# Equilibrium slip floor of an acid gas on a hydroxide bed

## Setting and conventions

I want the lowest acid-gas content that can leave a dry bed working by the reaction

$$\mathrm{M(OH)_2(s)+2\,HX(g)\rightleftharpoons MX_2(s)+2\,H_2O(g)}.\tag{1}$$

My case is hydrogen fluoride on calcium hydroxide (M = Ca, X = F) at 400 K. I keep M and X general through two derivations and put in numbers afterwards. Both derivations start from four premises.

1. The temperature $T$ and the total pressure $p$ are uniform.
2. The gas is an ideal mixture of HX, water vapour and an inert carrier.
3. The hydroxide and the halide are separate pure solids, each with a Gibbs energy proportional to its amount.
4. Reaction (1) is the sole source or sink of HX and water in the bed.

I write $y=p_{\rm HX}/p$ and $w=p_{\rm H_2O}/p$ for the mole fractions. The subscripts A and W mark the acid gas and water, and OH and X mark the two solids. The molar Gibbs energies $g_{\rm A}^\circ$ and $g_{\rm W}^\circ$ refer to the pure ideal gases at the standard pressure $p^\circ$. Those of the solids, $g_{\rm OH}$ and $g_{\rm X}$, are taken at the bed pressure. Per mole of reaction (1) as written,

$$\Delta G^\circ=g_{\rm X}+2g_{\rm W}^\circ-g_{\rm OH}-2g_{\rm A}^\circ,\qquad K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).\tag{2}$$

For $p=p^\circ$ this is the ordinary standard Gibbs energy of reaction. From the feed I form the abbreviations

$$s=y_{\rm in}+w_{\rm in},\qquad y^*=\frac{s}{1+\sqrt K},\qquad w^*=s-y^*=\sqrt K\,y^*.\tag{3}$$

I take a feed with $y_{\rm in}>y^*$, which by (3) is the same as $y_{\rm in}>w_{\rm in}/\sqrt K$. The claim to be proved is that, for a bed of any length,

$$p_{\rm HX,out}\ \ge\ \frac{p_{\rm H_2O,out}}{\sqrt K}.\tag{4}$$

The water pressure in (4) is the outlet value, which includes the water made in the bed.

## Route 1: the Gibbs energy of a travelling parcel

### The Gibbs energy as a function of extent

I follow a parcel of $n$ moles of gas through the bed. It is uniform in composition and exchanges no matter with other parcels. Together with the solid it reacts with, it forms a closed system at fixed $T$ and $p$, on which no work is done other than that of volume change. The parcel meets different grains on its way, but by premises 1 and 3 all grains of one solid have the same molar Gibbs energy. One variable therefore describes the chemical change: the extent $\xi$, the number of moles of hydroxide that this parcel has converted.

Reaction (1) takes two gas molecules and returns two, so $n$ is constant and

$$y=y_{\rm in}-\frac{2\xi}{n},\qquad w=w_{\rm in}+\frac{2\xi}{n},\qquad y+w=s.\tag{5}$$

The chemical potentials of the reacting gases are

$$\mu_{\rm A}=g_{\rm A}^\circ+RT\ln\frac{yp}{p^\circ},\qquad \mu_{\rm W}=g_{\rm W}^\circ+RT\ln\frac{wp}{p^\circ}.$$

The carrier keeps its amount and its mole fraction $1-s$, so it contributes a constant. The solids contribute a constant plus $\xi(g_{\rm X}-g_{\rm OH})$. The total is

$$G(\xi)=\text{const}+\xi\,(g_{\rm X}-g_{\rm OH})+ny\,\mu_{\rm A}+nw\,\mu_{\rm W}.$$

When I insert (5), the standard terms of the gases add $2\xi(g_{\rm W}^\circ-g_{\rm A}^\circ)$, which completes $\xi\,\Delta G^\circ$. The terms in $\ln(p/p^\circ)$ are multiplied by $n(y+w)=ns$ and join the constant. What remains is

$$G(\xi)=\text{const}+\xi\,\Delta G^\circ+nRT\,(y\ln y+w\ln w).\tag{6}$$

### The minimum

With $dy/d\xi=-2/n$ and $dw/d\xi=2/n$, two differentiations give

$$\frac{dG}{d\xi}=\Delta G^\circ+2RT\ln\frac wy,\qquad \frac{d^2G}{d\xi^2}=\frac{4RT}{n}\left(\frac1y+\frac1w\right)>0.\tag{7}$$

The slope rises strictly with $\xi$. It tends to $-\infty$ as the water runs out and to $+\infty$ as the acid gas runs out. For any finite $\Delta G^\circ$ there is thus one minimum, and it lies at a composition that still contains HX. Setting the slope to zero gives

$$\left(\frac wy\right)^2=\exp\left(-\frac{\Delta G^\circ}{RT}\right)=K.$$

Together with $y+w=s$ this is the composition $(y^*,w^*)$ of (3), reached at the extent $\xi^*=n(y_{\rm in}-y^*)/2$. My condition on the feed makes $\xi^*$ positive.

To measure $G$ from its minimum $G^*$, I use $\Delta G^\circ=-2RT\ln(w^*/y^*)$ and $\xi-\xi^*=n(w-w^*)/2=-n(y-y^*)/2$. These give

$$(\xi-\xi^*)\,\Delta G^\circ=-nRT\left[(y-y^*)\ln y^*+(w-w^*)\ln w^*\right],$$

and (6) becomes

$$G-G^*=nRT\left(y\ln\frac{y}{y^*}+w\ln\frac{w}{w^*}\right).\tag{8}$$

By the strict convexity in (7), this is positive at every composition other than the minimum.

### The parcel cannot pass the minimum

For a closed system at fixed $T$ and $p$ with no work other than that of volume change, the second law says that $G$ does not increase with time. I apply it to every stretch of the parcel's journey, and I take $\xi(t)$ to be continuous, with $\xi(0)=0$.

Suppose that $\xi(t_2)>\xi^*$ at some time $t_2$. By continuity there was an earlier time $t_1$ at which $\xi(t_1)=\xi^*$. Then (8) gives $G(t_2)>G^*=G(t_1)$, contrary to the second law. Hence $\xi\le\xi^*$ throughout the journey, and by (5)

$$y_{\rm out}\ge y^*=\frac{y_{\rm in}+w_{\rm in}}{1+\sqrt K}.\tag{9}$$

Multiplying by $1+\sqrt K$ and using $s=y_{\rm out}+w_{\rm out}$, I get $\sqrt K\,y_{\rm out}\ge w_{\rm out}$. Multiplication by $p$ turns this into (4). Neither the travel time nor the bed length has entered. A shortage of hydroxide puts a further upper limit on $\xi$, so it leaves the inequality intact.

The same argument shows why the condition on the feed is needed. A parcel that enters with $y_{\rm in}<y^*$ starts on the other side of the minimum. It can gain HX from any halide present, but it cannot pass $y^*$ from below, so it leaves with $y_{\rm in}\le y_{\rm out}\le y^*$.

## Route 2: reaction steps and transport along the bed

Here I use neither the minimum of $G$ nor the second-law inequality. I build a rate law from reversible molecular steps, fix the ratio of its constants by counting states, and solve the transport problem.

### The rate of a two-step cycle

My model places the reaction at sites on the boundary between the two solids. A site is in state 0 when it carries an intact hydroxide unit, and in state 1 when one OH of that unit has been replaced by X.

In step 1, an HX molecule turns state 0 into state 1 and releases a water molecule. In step 2, a second HX replaces the remaining OH and releases a second water molecule. The finished unit joins the halide crystal and the next hydroxide unit takes its place, which returns the site to state 0. One cycle is reaction (1).

Let $\theta_0$ and $\theta_1=1-\theta_0$ be the fractions of sites in the two states. With mass-action kinetics and positive rate constants defined per unit partial pressure, the net rates per site are

$$r_1=p\,(k_1y\,\theta_0-k_{-1}w\,\theta_1),\qquad r_2=p\,(k_2y\,\theta_1-k_{-2}w\,\theta_0).$$

Steady occupation requires $r_1=r_2$, that is, $\theta_0(k_1y+k_{-2}w)=\theta_1(k_2y+k_{-1}w)$. The solution is

$$\theta_0=\frac{k_2y+k_{-1}w}{\Sigma},\qquad \theta_1=\frac{k_1y+k_{-2}w}{\Sigma},$$

where $\Sigma=(k_1+k_2)y+(k_{-1}+k_{-2})w$. On substitution into $r_1$ the two terms in $k_1k_{-1}yw$ cancel, and the cycle rate is

$$r=p\,\frac{k_1k_2\,y^2-k_{-1}k_{-2}\,w^2}{\Sigma}.\tag{10}$$

### The ratio of the rate constants

I consider one site in contact with a gas volume $V$ that holds $N_{\rm A}$ acid molecules and $N_{\rm W}$ water molecules. The crystals contain $N_{\rm OH}$ and $N_{\rm X}$ formula units. Let $\phi_{\rm A}$ and $\phi_{\rm W}$ be the molecular partition functions per unit volume. Let $Q_{\rm OH}$ and $Q_{\rm X}$ be the partition functions per formula unit of the solids at $T$ and $p$, and $Q_0$ and $Q_1$ those of the site. All share one zero of energy. At equilibrium a configuration with the site in state $j$ has the Boltzmann weight

$$\Omega=\frac{(\phi_{\rm A}V)^{N_{\rm A}}}{N_{\rm A}!}\,\frac{(\phi_{\rm W}V)^{N_{\rm W}}}{N_{\rm W}!}\,Q_j\,Q_{\rm OH}^{N_{\rm OH}}\,Q_{\rm X}^{N_{\rm X}}.$$

Step 1 lowers $N_{\rm A}$ by one, raises $N_{\rm W}$ by one and changes $j$ from 0 to 1. The new weight $\Omega'$ obeys

$$\frac{\Omega'}{\Omega}=\frac{\phi_{\rm W}}{\phi_{\rm A}}\,\frac{N_{\rm A}}{N_{\rm W}+1}\,\frac{Q_1}{Q_0}.$$

The forward transition has the rate $k_1N_{\rm A}k_BT/V$, and the reverse transition has the rate $k_{-1}(N_{\rm W}+1)k_BT/V$. The principle of detailed balance equates the two equilibrium probability flows, so $\Omega\,k_1N_{\rm A}=\Omega'\,k_{-1}(N_{\rm W}+1)$, and the molecule numbers drop out. Step 2 works in the same way, except that $j$ goes from 1 to 0 and one formula unit passes from the hydroxide to the halide. The two ratios are

$$\frac{k_1}{k_{-1}}=\frac{\phi_{\rm W}}{\phi_{\rm A}}\frac{Q_1}{Q_0},\qquad \frac{k_2}{k_{-2}}=\frac{\phi_{\rm W}}{\phi_{\rm A}}\frac{Q_0}{Q_1}\frac{Q_{\rm X}}{Q_{\rm OH}}.$$

The site's partition functions cancel in the product. To express what is left in the terms of (2), I use the statistical formulas $g^\circ=-RT\ln(\phi\,k_BT/p^\circ)$ for an ideal gas and $g=-RT\ln Q$ for a solid. The factors $k_BT/p^\circ$ cancel between acid and water, and I obtain

$$\frac{k_1k_2}{k_{-1}k_{-2}}=\left(\frac{\phi_{\rm W}}{\phi_{\rm A}}\right)^2\frac{Q_{\rm X}}{Q_{\rm OH}}=\exp\left(-\frac{\Delta G^\circ}{RT}\right)=K.\tag{11}$$

I take the rate constants to be independent of gas composition, so (11) also holds for the constants in a bed away from equilibrium.

### The transport equation

The bed occupies $0\le z\le L$ and holds $n_s$ moles of sites per unit volume, with both solids present throughout. The gas concentration is $c=p/RT$. The superficial velocity $u$ is constant, because the reaction conserves the number of gas molecules. Both reacting gases have the same axial dispersion coefficient $D>0$, referred to the full cross-section. With primes now denoting $d/dz$, the steady balances are

$$Dy''-uy'=\frac{2n_sr}{c},\qquad Dw''-uw'=-\frac{2n_sr}{c}.$$

I impose the Danckwerts conditions: $uy(0)-Dy'(0)=uy_{\rm in}$ at the inlet and $y'(L)=0$ at the outlet, and likewise for $w$. I consider steady profiles with non-negative $y$ and $w$.

Adding the balances removes the reaction. One integration with the inlet condition gives $u(y+w)-D(y+w)'=us$, whose solution is $y+w=s+Ce^{uz/D}$. The outlet condition forces $C=0$, so $y+w=s$ at every point.

By (11), the numerator of (10) is a difference of squares,

$$k_{-1}k_{-2}\,(\sqrt K\,y-w)(\sqrt K\,y+w),$$

and $\sqrt K\,y-w=(1+\sqrt K)(y-y^*)$. The excess $\varepsilon=y-y^*$ therefore satisfies

$$D\varepsilon''-u\varepsilon'=\kappa\,\varepsilon,\qquad u\varepsilon(0)-D\varepsilon'(0)=u\varepsilon_{\rm in},\qquad \varepsilon'(L)=0,\tag{12}$$

with $\varepsilon_{\rm in}=y_{\rm in}-y^*>0$ and

$$\kappa=2n_sRT\,k_{-1}k_{-2}\,(1+\sqrt K)\,\frac{\sqrt K\,y+w}{\Sigma}.\tag{13}$$

With $w=s-y$, the coefficient $\kappa$ is continuous and positive on the closed interval $0\le y\le s$. It therefore has a positive minimum $\kappa_{\min}$, which does not depend on $L$.

### The sign of the excess at the outlet

Along a given profile $\kappa$ is a function of $z$, and I can treat (12) as a linear equation for $\varepsilon$. Multiplying by $e^{-uz/D}$ and integrating from $z$ to the outlet gives

$$\varepsilon'(z)=-\frac1D\int_z^L\kappa(x)\,\varepsilon(x)\,e^{-u(x-z)/D}\,dx.\tag{14}$$

Integrating (12) directly over the whole bed, with both boundary conditions, gives

$$u\varepsilon_{\rm in}=u\varepsilon(L)+\int_0^L\kappa\,\varepsilon\,dz.\tag{15}$$

There are three possibilities for the outlet.

- If $\varepsilon(L)=0$, both the value and the slope vanish there. Uniqueness for linear differential equations makes $\varepsilon$ zero everywhere, and (15) contradicts $\varepsilon_{\rm in}>0$.
- If $\varepsilon(L)<0$, I move upstream from the outlet. As long as $\varepsilon$ is negative between $z$ and $L$, (14) gives $\varepsilon'(z)\ge0$, so $\varepsilon(z)\le\varepsilon(L)$. The excess cannot return to zero. The right side of (15) is then negative, again a contradiction.
- Hence $\varepsilon(L)>0$. The same upstream argument, with the signs reversed, gives $\varepsilon(z)\ge\varepsilon(L)$ throughout the bed.

In the surviving case the integral in (15) is at least $\kappa_{\min}L\,\varepsilon(L)$, so

$$0<y_{\rm out}-y^*\le\frac{y_{\rm in}-y^*}{1+\kappa_{\min}L/u}.\tag{16}$$

Since $\sqrt K\,y_{\rm out}-w_{\rm out}=(1+\sqrt K)\,\varepsilon(L)$, the left inequality proves (4), with a strict sign for every finite bed. The right inequality shows that $y_{\rm out}\to y^*$ as $L\to\infty$. The floor is thus the greatest lower bound on the outlet over all bed lengths.

### A closed form

If the two steps have equal constants, $k_1=k_2=k_f$ and $k_{-1}=k_{-2}=k_b$, then $\sqrt K=k_f/k_b$ and $\Sigma=2k_b(\sqrt K\,y+w)$. Equation (13) reduces to the constant $\kappa=n_sRT(k_f+k_b)$. The solutions of (12) are then exponentials with the exponents $\lambda_\pm=u(1\pm q)/2D$, where $q=\sqrt{1+4\kappa D/u^2}$. The combination with zero slope at the outlet is

$$\varepsilon(z)=\frac{\varepsilon(L)}{2q}\left[(q-1)\,e^{\lambda_+(z-L)}+(q+1)\,e^{\lambda_-(z-L)}\right].$$

With the Péclet number $\mathrm{Pe}=uL/D$, the inlet condition gives

$$y_{\rm out}=y^*+(y_{\rm in}-y^*)\,\frac{4q\,e^{(1-q)\mathrm{Pe}/2}}{(1+q)^2-(1-q)^2e^{-q\,\mathrm{Pe}}}.\tag{17}$$

Length, velocity, dispersion and site density all sit in the second term. None of them appears in $y^*$.

## Numbers for a model HF bed

I represent HF on calcium hydroxide at 400 K by a model with an assumed $\Delta G^\circ$ of −180 kJ/mol. The figures below belong to this model and are not measured properties of the material. The bed runs at $p=p^\circ$ = 100 kPa, and the feed has mole fractions of 0.001 for HF and 0.02 for water.

Equation (2) gives $K$ = 3.20 × 10²³ and $\sqrt K$ = 5.66 × 10¹¹. By (3) the floor is $y^*$ = 3.71 × 10⁻¹⁴, an HF partial pressure of 3.71 × 10⁻⁹ Pa. A dry feed with the same HF content has a floor of 1.77 × 10⁻¹⁵, set by the water that the reaction itself releases. The water in the moist feed thus raises the floor by a factor of 21. Since $y^*/w^*=\exp(\Delta G^\circ/2RT)$, this ratio changes tenfold for each change of $2RT\ln10$ = 15.3 kJ/mol in the assumed Gibbs energy.

For the approach to the floor I use (17), with assumed values $u$ = 0.1 m/s, $D$ = 5 cm²/s and $\kappa$ = 10 s⁻¹.

| Bed length (cm) | Excess $y_{\rm out}-y^*$ | Outlet $y_{\rm out}$ | $y_{\rm out}/y^*$ |
|---|---|---|---|
| 10 | 6.14 × 10⁻⁷ | 6.14 × 10⁻⁷ | 1.65 × 10⁷ |
| 20 | 4.07 × 10⁻¹⁰ | 4.07 × 10⁻¹⁰ | 1.10 × 10⁴ |
| 30 | 2.69 × 10⁻¹³ | 3.06 × 10⁻¹³ | 8.25 |
| 60 | 7.80 × 10⁻²³ | 3.71 × 10⁻¹⁴ | 1.00 |

The excess equals the floor at a length of 32.7 cm. The outlet is then $2y^*$, so no further length can lower it by more than a factor of two.

The outlet mole fraction $y_{\rm out}$ from (17) is plotted against bed length for the moist feed and for a dry feed with the same $y_{\rm in}$ = 0.001, at the values of $u$, $D$ and $\kappa$ assumed above. In short beds both outlets follow the excess, which falls almost exponentially with length. The excess goes on falling, but each outlet levels off at its own floor, 3.71 × 10⁻¹⁴ for the moist feed and 1.77 × 10⁻¹⁵ for the dry one.

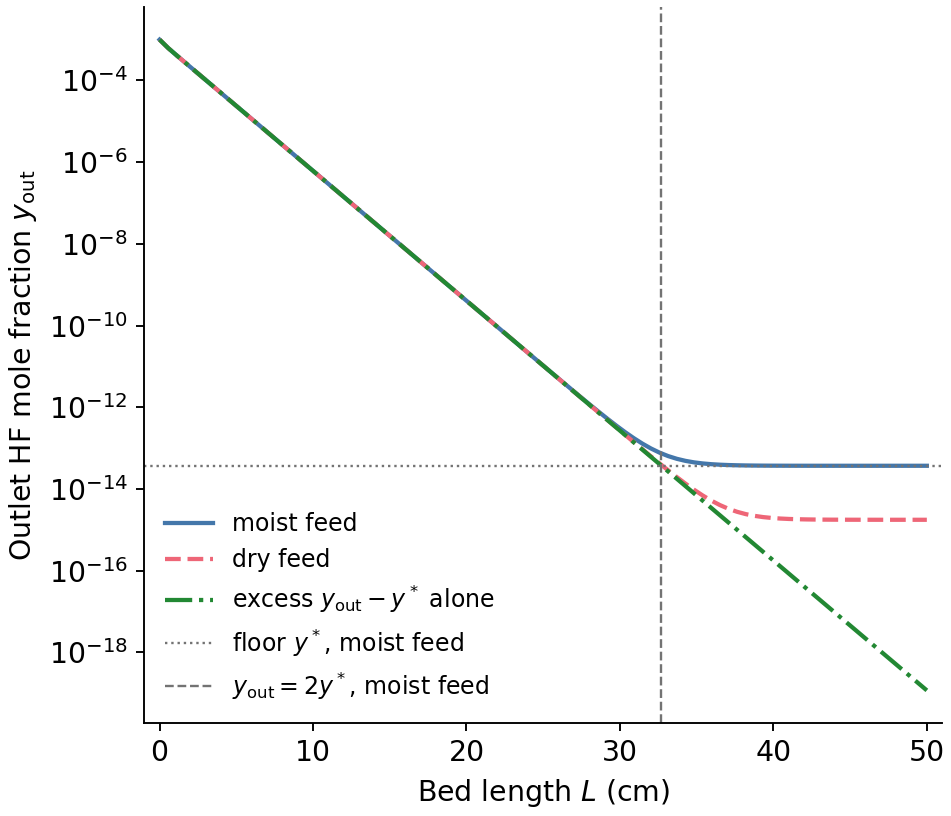

## What each route assumes

**Both routes** rest on the four opening premises. Uniform temperature and pressure give a single $K$ for the whole bed. Ideality supplies the logarithms in (6) and the gas factors in $\Omega$. The absence of other sources and sinks gives $y+w=s$, which converts the pressure bound (4) into the feed bound (9).

Purity of the solids makes their contribution linear in $\xi$ in the first route, and gives a fixed factor per formula unit in the second. If the solids had constant activities $a_{\rm OH}$ and $a_{\rm X}$ in place of unity, the slope in (7) would gain $RT\ln(a_{\rm X}/a_{\rm OH})$. Its zero would move to $y/w=\sqrt{a_{\rm X}/(a_{\rm OH}K)}$. Purity is therefore what makes the floor independent of the composition of the solid.

**Route 1** assumes a uniform parcel that exchanges no matter with its neighbours, a continuous extent of reaction, and the second law on every stretch of the path. It needs no mechanism, no rate law and no steady state. It yields the bound but does not show that a long bed reaches it, because a parcel that never reacts also satisfies its premises.

The requirement on every stretch cannot be replaced by a comparison of inlet and outlet alone. By (8), a parcel stripped of all its HX has $(G-G^*)/nRT=s\ln(1+1/\sqrt K)$, which is 3.7 × 10⁻¹⁴ in the model. The feed has the larger value 0.023. Complete removal would thus lower $G$ overall. It is excluded because the parcel would have to pass through the minimum and climb the far side.

**Route 2** assumes the two-step cycle with mass-action rates, steady site occupations, and rate constants that obey detailed balance and do not depend on composition. The sites see the local gas composition, their density is held fixed, and both solids are present. Transport is steady and one-dimensional, with a common dispersion coefficient and Danckwerts boundary conditions. In return the route covers back-mixing of any strength, which the closed parcel excludes, and it proves convergence to the floor. The sign argument needs no more than $\kappa\ge0$, whereas the convergence in (16) uses $\kappa_{\min}>0$.

The two routes meet in one identity. By (11), the ratio of the forward to the backward term in (10) is $Ky^2/w^2$, and by (7)

$$\frac{Ky^2}{w^2}=\exp\left(-\frac{1}{RT}\frac{dG}{d\xi}\right).$$

Hence $r\,dG/d\xi\le0$ at every composition. The local decrease of Gibbs energy, which is a premise of the first route, is a consequence in the second. The rate and the slope vanish together, at $p_{\rm HX}=p_{\rm H_2O}/\sqrt K$.